\section*{How a surface attraction bends an incoming self-ion}

An Al$^+$ ion flies down a trench and meets an aluminium sidewall at a shallow angle. Just outside the wall it has kinetic energy $E$ and moves at an angle $\theta$ to the wall normal. The wall attracts it. The task is to find the angle $\theta_i$ at which it travels once it is inside, before its first collision with a wall atom.

At each stop marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises and conventions}

Let the $z$ axis be the wall normal, pointing into the solid, and let the $x$ axis lie in the wall, so that the initial velocity is in the $x$--$z$ plane. Both angles are measured from the $z$ axis. For a vertical sidewall the $z$ axis is horizontal, and an ion moving almost straight down the trench has $\theta$ close to $\pi/2$. The glancing angle, measured from the wall plane, is $\delta=\pi/2-\theta$ outside and $\delta_i=\pi/2-\theta_i$ inside.

The derivation uses these premises:
\begin{enumerate}
\item The ion, of mass $M$, obeys nonrelativistic classical mechanics.
\item Its whole interaction with the wall during entry is a potential energy $V(z)$ that does not depend on $x$, $y$ or time. Any force due to its charge is included in $V$.
\item $V=0$ for $z\le 0$ and $V=-U_s$ for $z\ge w$, with $U_s>0$. In the layer $0<z<w$, $V$ is continuous, piecewise differentiable and nowhere positive.
\item The ion loses no energy to electrons and hits no atom while it crosses the layer.
\item $E>0$ and $0\le\theta<\pi/2$ are the values at $z=0$, after any plasma field has acted.
\end{enumerate}

The ion is of the same element as the wall. The model therefore sets the depth of the potential equal to the surface binding energy $U_s$ of a wall atom. This $U_s$ is an assumed parameter of the model.

\subsection*{2. Motion along the wall}

\textbf{Predict.} The ion gains kinetic energy as it falls into the attractive region. Does its velocity component along the wall grow, shrink or stay the same?

The force along $x$ is $-\partial V/\partial x$. By premise 2 this is zero, so
\begin{equation}
M\frac{dv_x}{dt}=0 .
\end{equation}
The component along the wall stays the same. The initial speed $v$ satisfies $E=Mv^2/2$, and $v_x=v\sin\theta$. The kinetic energy carried by the tangential motion is therefore the same on both sides of the layer:
\begin{equation}
\frac{M v_x^2}{2}=E\sin^2\theta .
\label{eq:tangential}
\end{equation}
The force along $y$ vanishes for the same reason, and $v_y$ starts at zero. The path stays in the $x$--$z$ plane.

\subsection*{3. Motion along the normal}

\textbf{Predict.} The ion gains the energy $U_s$ in total. How much of it goes into the normal motion?

The equation of motion along $z$ is
\begin{equation}
M\frac{dv_z}{dt}=-\frac{dV}{dz}.
\end{equation}
Multiply both sides by $v_z=dz/dt$. The left side becomes the time derivative of $Mv_z^2/2$, and the right side becomes $-dV/dt$ along the path. Hence
\begin{equation}
\frac{d}{dt}\left[\frac{M v_z^2}{2}+V(z)\right]=0 .
\end{equation}
At $z=0$ the bracket equals $E\cos^2\theta$, because $V=0$ there and $v_z=v\cos\theta$. At any later depth,
\begin{equation}
\frac{M v_z^2}{2}=E\cos^2\theta-V(z).
\label{eq:normal}
\end{equation}

This equation also settles whether the ion gets through. Since $V\le 0$ in the layer, the right side is at least $E\cos^2\theta$, which is positive for $\theta<\pi/2$. The normal velocity never reaches zero, so the ion does not turn back. It crosses the layer in a time no longer than $w/(v\cos\theta)$.

On the inner side $V=-U_s$, and the normal energy is
\begin{equation}
\frac{M v_{z,i}^2}{2}=E\cos^2\theta+U_s .
\label{eq:normalin}
\end{equation}
All of the gain $U_s$ has gone into the normal motion. The shape of $V$ inside the layer has dropped out.

\subsection*{4. The angle inside}

\textbf{Predict.} You now have the tangential and normal energies inside. Which ratio gives $\cos^2\theta_i$?

Adding \eqref{eq:tangential} and \eqref{eq:normalin} gives the total kinetic energy inside:
\begin{equation}
E_i=E\sin^2\theta+E\cos^2\theta+U_s=E+U_s .
\end{equation}
The cosine of the inner angle is the normal velocity divided by the speed. Its square is the normal energy divided by the total kinetic energy:
\begin{equation}
\boxed{\;\cos\theta_i=\sqrt{\frac{E\cos^2\theta+U_s}{E+U_s}}\;}
\label{eq:main}
\end{equation}
The positive root applies because the ion moves inwards. The mass has cancelled.

\subsection*{5. Which way does the path bend?}

\textbf{Predict.} Is $\theta_i$ larger or smaller than $\theta$?

Take the sine from \eqref{eq:main}:
\begin{equation}
\sin^2\theta_i=1-\frac{E\cos^2\theta+U_s}{E+U_s}
=\frac{E\,(1-\cos^2\theta)}{E+U_s}
=\frac{E\sin^2\theta}{E+U_s}.
\end{equation}
Both sines are nonnegative, so the root is
\begin{equation}
\sin\theta_i=\sqrt{\frac{E}{E+U_s}}\;\sin\theta .
\label{eq:snell}
\end{equation}
The prefactor is below one. The sine increases between $0$ and $\pi/2$, so $\theta_i<\theta$ for every $\theta>0$. The path bends towards the normal. At $\theta=0$ there is no bending, and the ion just speeds up.

Equation \eqref{eq:snell} has the form of Snell's law, $\sin\theta=n\sin\theta_i$, with the index
\begin{equation}
n=\sqrt{1+\frac{U_s}{E}} .
\end{equation}
This index is the ratio of the speed inside to the speed outside.

Dividing \eqref{eq:snell} by \eqref{eq:main} gives a third form:
\begin{equation}
\tan\theta_i=\frac{\sqrt{E}\,\sin\theta}{\sqrt{E\cos^2\theta+U_s}} .
\label{eq:tan}
\end{equation}

\subsection*{6. Grazing arrival}

\textbf{Predict.} Let the ion come in more and more nearly parallel to the wall. Does its path inside also become parallel to the wall?

At $\theta=\pi/2$ the normal velocity outside is zero, and no force acts there to draw the ion in. Grazing entry therefore means the limit in which $\theta$ approaches $\pi/2$ from below. In \eqref{eq:tan} the sine tends to one and the cosine to zero, so
\begin{equation}
\boxed{\;\theta_i\;\to\;\theta_{\max}=\arctan\sqrt{\frac{E}{U_s}}\;}
\label{eq:max}
\end{equation}
This angle is less than $\pi/2$ for any finite $E$. The path inside does not become parallel to the wall, because the normal motion has received the energy $U_s$ whatever it had before.

By \eqref{eq:snell}, $\theta_i$ rises continuously with $\theta$, from $0$ at normal incidence towards $\theta_{\max}$. The entering ions of energy $E$ thus travel inside a cone of half-angle $\theta_{\max}$ about the normal. Measured from the wall plane, each of them has a glancing angle larger than
\begin{equation}
\delta_{m}=\frac{\pi}{2}-\theta_{\max}=\arctan\sqrt{\frac{U_s}{E}} .
\label{eq:dmin}
\end{equation}

\textbf{Predict.} What is $\theta_{\max}$ when $E=U_s$, and which way does it move as $E$ grows?

At $E=U_s$ the tangent is one and $\theta_{\max}=\pi/4$. The arctangent increases with its argument, so the cone opens as $E$ grows. It tends to the full half-space as $E/U_s\to\infty$.

\subsection*{7. Where is the bending strongest?}

Define the deflection $D=\theta-\theta_i$.

\textbf{Predict.} At which incidence angle is $D$ largest?

Differentiate \eqref{eq:snell} with respect to $\theta$ at fixed $E$:
\begin{equation}
\cos\theta_i\,\frac{d\theta_i}{d\theta}=\sqrt{\frac{E}{E+U_s}}\;\cos\theta .
\end{equation}
Insert \eqref{eq:main} for $\cos\theta_i$ and solve for the slope:
\begin{equation}
\frac{d\theta_i}{d\theta}=\frac{\sqrt{E}\,\cos\theta}{\sqrt{E\cos^2\theta+U_s}} .
\label{eq:slope}
\end{equation}
The denominator exceeds the numerator, so the slope is below one and $dD/d\theta>0$. The deflection grows steadily from zero at normal incidence towards its limit $\delta_m$ at grazing incidence.

The slope also tells how a narrow spread of directions is changed. A small spread $\Delta\theta$ outside becomes $(d\theta_i/d\theta)\,\Delta\theta$ inside, to first order in $\Delta\theta$. The spread shrinks on entry, and the slope tends to zero as $\theta\to\pi/2$.

\subsection*{8. A check along an explicit path}

The energy argument did not follow the ion in time. A linear ramp, $V=-U_s z/w$ for $0<z<w$, lets you do so.

\textbf{Predict.} If the ramp is made half as wide, does the final angle change? Does the distance travelled along the wall during the crossing change?

The ramp exerts the constant normal force $U_s/w$, so the normal acceleration is $a=U_s/(Mw)$. The crossing time $T$ satisfies
\begin{equation}
w=v\cos\theta\;T+\frac{aT^2}{2}.
\end{equation}
Its positive solution is
\begin{equation}
T=\frac{-v\cos\theta+\sqrt{v^2\cos^2\theta+2aw}}{a}.
\end{equation}
The normal velocity at the inner edge is then
\begin{equation}
v\cos\theta+aT=\sqrt{v^2\cos^2\theta+\frac{2U_s}{M}},
\end{equation}
where $aw=U_s/M$ was used. The tangential velocity is still $v\sin\theta$. Dividing it by the normal velocity and setting $v^2=2E/M$ reproduces \eqref{eq:tan}.

The width has cancelled from the angle. It remains in the distance along the wall, $v\sin\theta\,T$. Since $aw$ is fixed and $1/a$ is proportional to $w$, this distance is proportional to $w$. Halving the ramp width halves the distance and leaves the angle unchanged.

\subsection*{9. Illustration: Al$^+$ on an Al sidewall}

An Al$^+$ ion arrives with $E=50$~eV at a glancing angle $\delta=5^\circ$ to the sidewall, so $\theta=85.0^\circ$. The model wall has an assumed surface binding energy $U_s=3.5$~eV.

\textbf{Predict.} Before using a formula, compare the normal energy outside with $U_s$. Which of the two will dominate the normal motion inside?

The normal energy outside is
\begin{equation}
E\cos^2\theta=0.380\ \mathrm{eV},
\end{equation}
which is smaller than $U_s$. The attraction supplies the larger part of the normal energy inside:
\begin{equation}
E\cos^2\theta+U_s=3.88\ \mathrm{eV}.
\end{equation}
The total kinetic energy inside is $E+U_s=53.5$~eV. Equation \eqref{eq:main} gives
\begin{equation}
\cos\theta_i=0.2693,\qquad \theta_i=74.4^\circ .
\end{equation}
The ion enters at $\delta_i=15.6^\circ$ to the wall plane instead of $5^\circ$. Its deflection towards the normal is $D=10.6^\circ$.

For grazing arrival at the same energy, \eqref{eq:max} gives
\begin{equation}
\theta_{\max}=75.2^\circ,\qquad
\delta_m=14.8^\circ .
\end{equation}
In this model, an Al$^+$ ion of this energy that skims the sidewall therefore enters at an angle of at least $\delta_m$ to the wall plane.

The glancing angle inside, $\delta_i$, is plotted against the glancing angle outside, $\delta$, for three ion energies, with $U_s=3.5$~eV held fixed. Towards grazing arrival each curve levels off at its own $\delta_m$, which is larger for slower ions. Towards normal incidence all three close in on the line $\delta_i=\delta$, where the path does not bend.

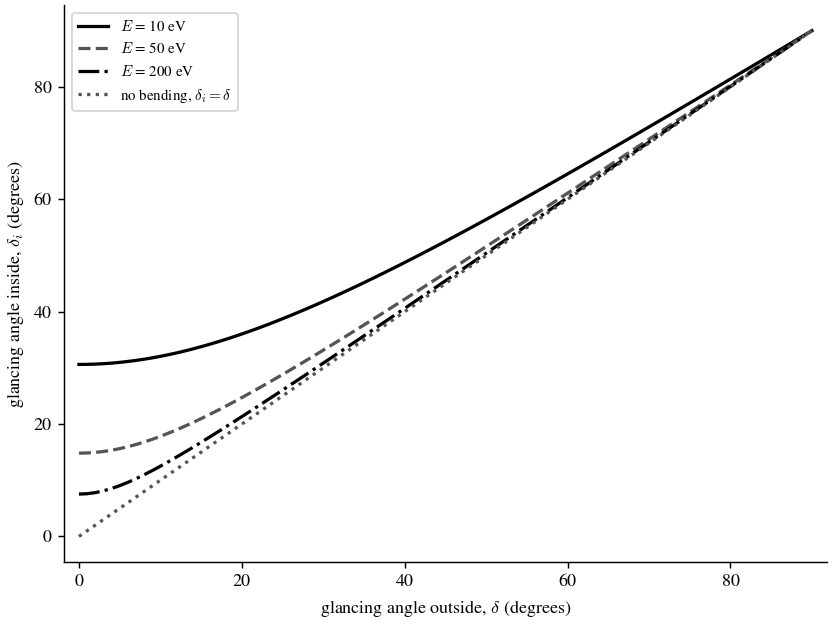

